# Trapped holes in a gate oxide: how the two photo I-V shifts respond

## Conventions and premises

- Position $x$ runs from the gate ($x=0$) to the semiconductor ($x=d$). The field $F$ is positive when it points towards the semiconductor.
- The insulator is uniform, with permittivity $\varepsilon_{ox}$. Its charge density $\rho(x)$ depends on $x$ alone and stays fixed during a voltage sweep.
- Areal charge: $Q=\int_0^d\rho\,dx$. Centroid, measured from the gate, for $Q\neq0$: $x_c=\frac1Q\int_0^d x\rho\,dx$.
- Gate voltage: $V_G=\phi_{ms}+\psi_s+V_{ox}$, with constant work-function term $\phi_{ms}$, semiconductor band bending $\psi_s$ and insulator voltage $V_{ox}=\int_0^dF\,dx$.
- There is no charge at the semiconductor interface itself, and $\psi_s$ is a function of the insulator field there, with $\psi_s=0$ at zero field.
- $V_s$ and $V_g$ are the charge-induced shifts of $V_G-\psi_s$ needed for zero insulator field at the semiconductor and at the gate.
- The photocurrent injected from an electrode is a strictly monotonic function of the insulator field at that electrode. Equal currents then mean equal interface fields.

## Result

Gauss's law, $\varepsilon_{ox}\,dF/dx=\rho$, links the interface fields: $F_s=F_g+Q/\varepsilon_{ox}$. Integrating $F$ over the insulator gives

$$V_{ox}=F_gd+\frac{1}{\varepsilon_{ox}}\int_0^d(d-x)\rho\,dx=F_gd+\frac{Q(d-x_c)}{\varepsilon_{ox}}=F_sd-\frac{Qx_c}{\varepsilon_{ox}}.$$

Without charge, zero field means $V_{ox}=0$. Hence

$$V_g=\frac{Q(d-x_c)}{\varepsilon_{ox}},\qquad V_s=-\frac{Qx_c}{\varepsilon_{ox}}.$$

Subtract, then divide:

$$\boxed{Q=\frac{\varepsilon_{ox}}{d}(V_g-V_s),\qquad x_c=-\frac{d\,V_s}{V_g-V_s}}$$

At any fixed $F_g$ or $F_s$ the shift is the same as at zero field, so each photo I-V curve moves rigidly on the $V_G-\psi_s$ axis.

## Starting point

Model SiO₂ gate oxide: $d=$ 100 nm, assumed relative permittivity 4. Holes are trapped in it. Given readings: $V_s=$ −6 V and $V_g=$ 1.5 V.

The result gives $Q/e=$ 1.66 × 10¹² cm⁻² and $x_c=$ 80 nm. The centroid lies 20 nm from the semiconductor.

## Question

Each change below starts from this state. Predict the sign and size of the response.

1. The hole density is multiplied by 1.5 at every $x$.
2. The whole hole profile moves 20 nm towards the gate.
3. The oxide is 50 nm thicker. The extra, charge-free layer is at the gate side, and the holes keep their distance from the semiconductor.
4. Electrons are trapped in a sheet 20 nm from the gate, with 0.5 times the areal density of the holes. What happens when this factor becomes 1?
5. The charge is unchanged, but $V_g$ is read from $V_G$ without subtracting the band bending, an assumed 0.8 V at zero gate field.

## Answers

### 1. More holes, same profile

**Reasoning.** Both shifts are linear in $\rho$. $V_s$ becomes more negative, $V_g$ more positive. Their ratio is unchanged, so the centroid stays.

**Calculation.** $V_s=$ −9 V, $V_g=$ 2.25 V. The centroid formula returns 80 nm.

### 2. Holes nearer the gate

**Reasoning.** The lever arm $x_c$ of $V_s$ shrinks, so $V_s$ becomes less negative. The arm $d-x_c$ of $V_g$ grows by the same length, so $V_g$ rises. Both shifts move up equally, and their difference, hence $Q$, is unchanged.

**Calculation.** With displacement $\delta$ towards the gate,

$$\Delta V_s=\Delta V_g=+\frac{Q\delta}{\varepsilon_{ox}},$$

which is 1.50 V. The new shifts are $V_s=$ −4.50 V and $V_g=$ 3 V.

### 3. Thicker oxide

**Reasoning.** $V_g$ depends on the distance from the charge to the semiconductor. That distance is kept, so $V_g$ does not respond. $V_s$ depends on the distance to the gate, which grows, so $V_s$ becomes more negative.

**Calculation.** With added thickness $\Delta d$,

$$\Delta V_g=0,\qquad \Delta V_s=-\frac{Q\,\Delta d}{\varepsilon_{ox}}.$$

The second change is −3.75 V, giving $V_s=$ −9.75 V. The difference $V_g-V_s$ grows in proportion to $d$, so the charge formula returns the old $Q$.

### 4. Electrons near the gate

**Reasoning.** Negative charge raises $V_s$ and lowers $V_g$. The electron sheet lies at $x_e$, near the gate: its arm $x_e$ in $V_s$ is short, its arm $d-x_e$ in $V_g$ is long. The larger response is therefore in $V_g$. If $V_g$ turns negative while the net charge is still positive, $V_g=Q(d-x_c)/\varepsilon_{ox}$ requires $x_c>d$.

**Calculation.** Let $f$ be the electron-to-hole ratio and $Q$ the hole charge:

$$\Delta V_s=+\frac{fQx_e}{\varepsilon_{ox}},\qquad \Delta V_g=-\frac{fQ(d-x_e)}{\varepsilon_{ox}}.$$

For $f=$ 0.5 these are 0.750 V and −3 V. The new shifts are $V_s=$ −5.25 V and $V_g=$ −1.50 V.

The net charge is $(1-f)Q$, and its centroid is at 140 nm, outside the oxide. For charge of both signs, $x_c$ is a ratio of moments, not a place where charge must sit.

At $f=1$ the net charge vanishes and $x_c$ is undefined. The shifts coincide:

$$V_s=V_g=-\frac{Q(x_c-x_e)}{\varepsilon_{ox}},$$

with $x_c$ the hole centroid. The value is −4.50 V. Equal nonzero shifts thus signal zero net charge with a remaining dipole moment.

$f$, the electron-to-hole ratio, is varied in the plot of both shifts, with the hole profile, the oxide thickness $d=$ 100 nm and the sheet position $x_e=$ 20 nm held fixed. $V_g$ falls more steeply than $V_s$ rises and changes sign at $f=$ 0.25, where the net centroid reaches the semiconductor. The two lines cross at $f=1$, at −4.50 V rather than at zero.

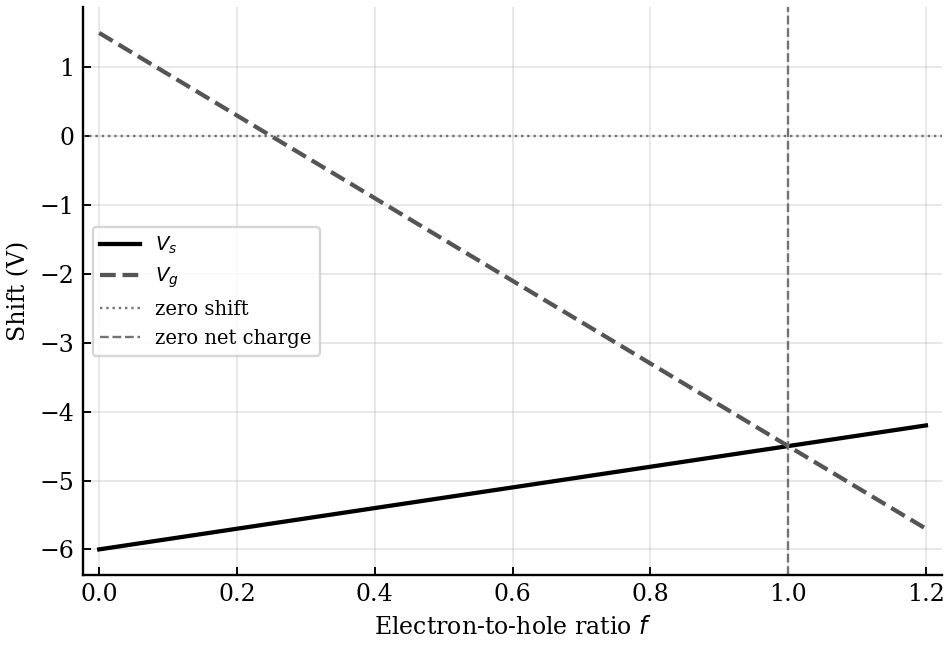

### 5. Band bending left in the reading

**Reasoning.** With $F_g=0$, the semiconductor-side field is $F_s=Q/\varepsilon_{ox}>0$. It points into the semiconductor, so the surface potential lies above the bulk potential: $\psi_s>0$. The uncorrected $V_g$ is too high. The inferred charge is then too large and the inferred centroid too close to the gate. $V_s$ has no such error, because $\psi_s=0$ at $F_s=0$ with or without oxide charge.

**Calculation.** Replace $V_g$ by $V_g+\psi_s$:

$$\frac{Q_{app}}{Q}=1+\frac{\psi_s}{V_g-V_s},\qquad x_{app}=-\frac{dV_s}{V_g+\psi_s-V_s}.$$

The charge is overestimated by 10.7 %. The centroid appears at 72.3 nm, a displacement of −7.71 nm.

## Summary

Row 5 lists apparent values; all numbers belong to the model oxide.

| Case | $V_s$ (V) | $V_g$ (V) | Net $Q/e$ (cm⁻²) | $x_c$ (nm) |
|---|---:|---:|---:|---:|
| Start | −6 | 1.5 | 1.66 × 10¹² | 80 |
| 1. More holes | −9 | 2.25 | 2.49 × 10¹² | 80 |
| 2. Holes nearer gate | −4.50 | 3 | 1.66 × 10¹² | 60 |
| 3. Thicker oxide | −9.75 | 1.50 | 1.66 × 10¹² | 130 |
| 4. Electrons added | −5.25 | −1.50 | 8.29 × 10¹¹ | 140 |
| 4. Equal densities | −4.50 | −4.50 | 0 | undefined |
| 5. Uncorrected $V_g$ | −6 | 2.30 | 1.83 × 10¹² | 72.3 |